On the premises. A score f on N recipes is drawn from a known zero-mean Gaussian prior with variances at most s². Each run adds independent Gaussian noise of variance vs². Run t picks the recipe maximizing μ + σ√β_t (posterior mean μ, standard deviation σ), with β_t = 2 ln(Nπ²t²/(6δ)) and 0 < δ < 1. The regret R_T sums max f − f(chosen) over T runs.

On dimensions. Regret carries the unit of s, while N, T, v and δ are pure numbers, so set s = 1. The information gain is ½ ln det(I + K/v), with K the prior covariance of the T chosen recipes, repeats allowed. Its maximum is γ_T. Write L = ln(1 + 1/v).

On the factor 8. Given past data, |f − μ| exceeds σ√β_t with probability at most exp(−β_t/2). Summing over recipes and all t gives δ. Otherwise max f lies below the chosen recipe's upper confidence limit, so run t loses at most 2σ_t√β_t, where σ_t is that recipe's σ. Concavity gives σ_t² ≤ ln(1 + σ_t²/v)/L, and by successive conditioning these logarithms sum to ln det(I + K/v) ≤ 2γ_T. With β_t ≤ β_T, Cauchy–Schwarz yields

R_T ≤ B = √(8Tβ_Tγ_T/L)

with probability at least 1 − δ.

On independent arms. Take the identity as prior covariance. A recipe run k times contributes ½ ln(1 + k/v), so by concavity the most even allocation attains γ_T. For T = nN with integer n,

γ_T = (N/2) ln(1 + n/v),
B/T = 2√(β_T g), where g = ln(1 + n/v)/(nL).

Few runs, many recipes. For T ≤ N, γ_T = TL/2 and B = 2T√β_T: the noise cancels.

Heavy noise. For v ≫ n, expanding both logarithms gives

g = 1 − (n − 1)/(2v) + O(n²/v²),

whereas n = v → ∞ gives g → ln 2. Thus B leaves the law 2T√β_T around T = N max(1, v).

Light noise. At fixed n and v → 0, extracting ln(1/v) from both logarithms gives

ng = 1 + ln n/ln(1/v) + O(v).

Hence B → 2√(β_T NT). The correction to ng matches its leading term at v = 1/n.

Many runs. For n ≫ v, ln(1 + n/v) = ln(n/v) + v/n + O(v²/n²). Insert β_T = 4 ln T + 2c, with c = ln(Nπ²/(6δ)). At fixed N, v and δ,

B = 4√(NT/L) [ln T + c/4 − ½ ln(Nv) + O(1/ln T)],

so B/T → 0.

On confidence. Let a be the larger and b the smaller of ln(1/δ) and ln(Nπ²T²/6). Then

√β_T = √(2a) [1 + b/(2a) + O(b²/a²)].

The two exchange roles at δ = 6/(Nπ²T²); far below this, B grows as √ln(1/δ).

On the numbers. Model 50 unrelated resist formulations as independent arms, with assumed v = 0.25 and δ = 0.05.

T = 50: γ_T = 40.2, B/T = 11.0
T = 500: γ_T = 92.8, B/T = 6.05
T = 5000: γ_T = 150, B/T = 2.70

At T = 500 the confidence crossover is δ = 4.9 × 10⁻⁸.

On blind choice. Picking formulations at random has mean regret per run

m = E[max f] = ∫ xNφ(x)Φ(x)^(N−1) dx = 2.25,

integrated over the real line, with φ and Φ the standard normal density and distribution function. The model's guarantee B/T drops below m between 8050 and 8100 runs.

The guarantee first rises along the few-runs law 2√β_T, peaks at 11.0 when T = N, and then falls, approaching the many-runs expansion from below and crossing m only after about 160 runs per recipe. The plot shows B/T against T for independent arms with N = 50, v = 0.25 and δ = 0.05, taking γ_T from the most even allocation of the runs.

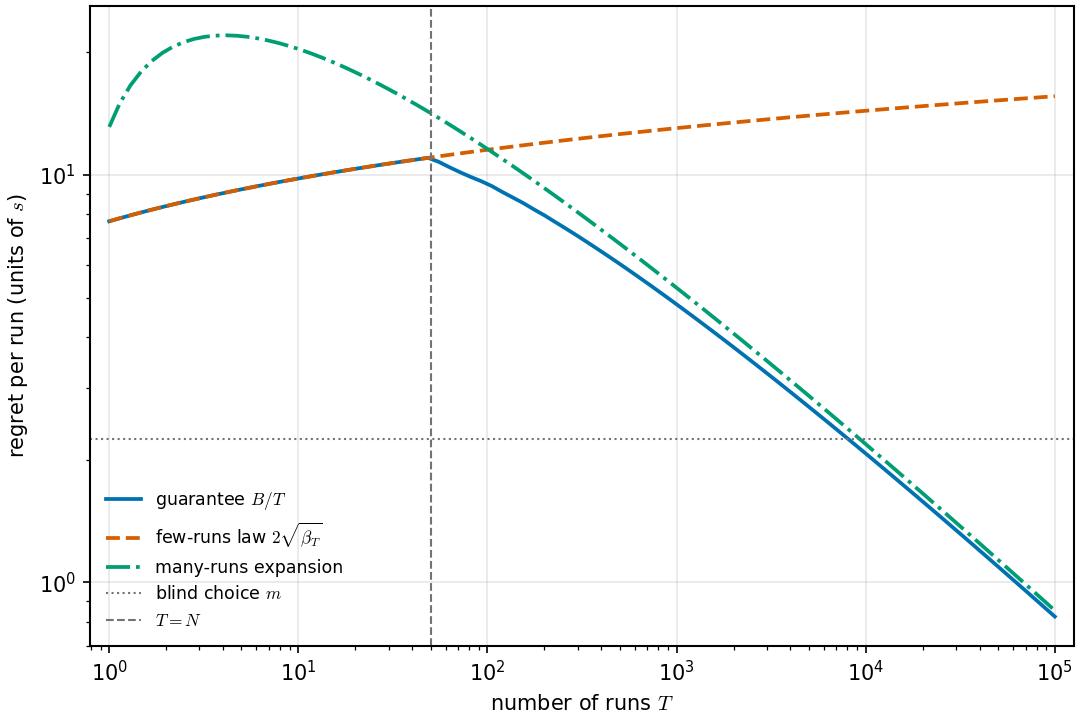

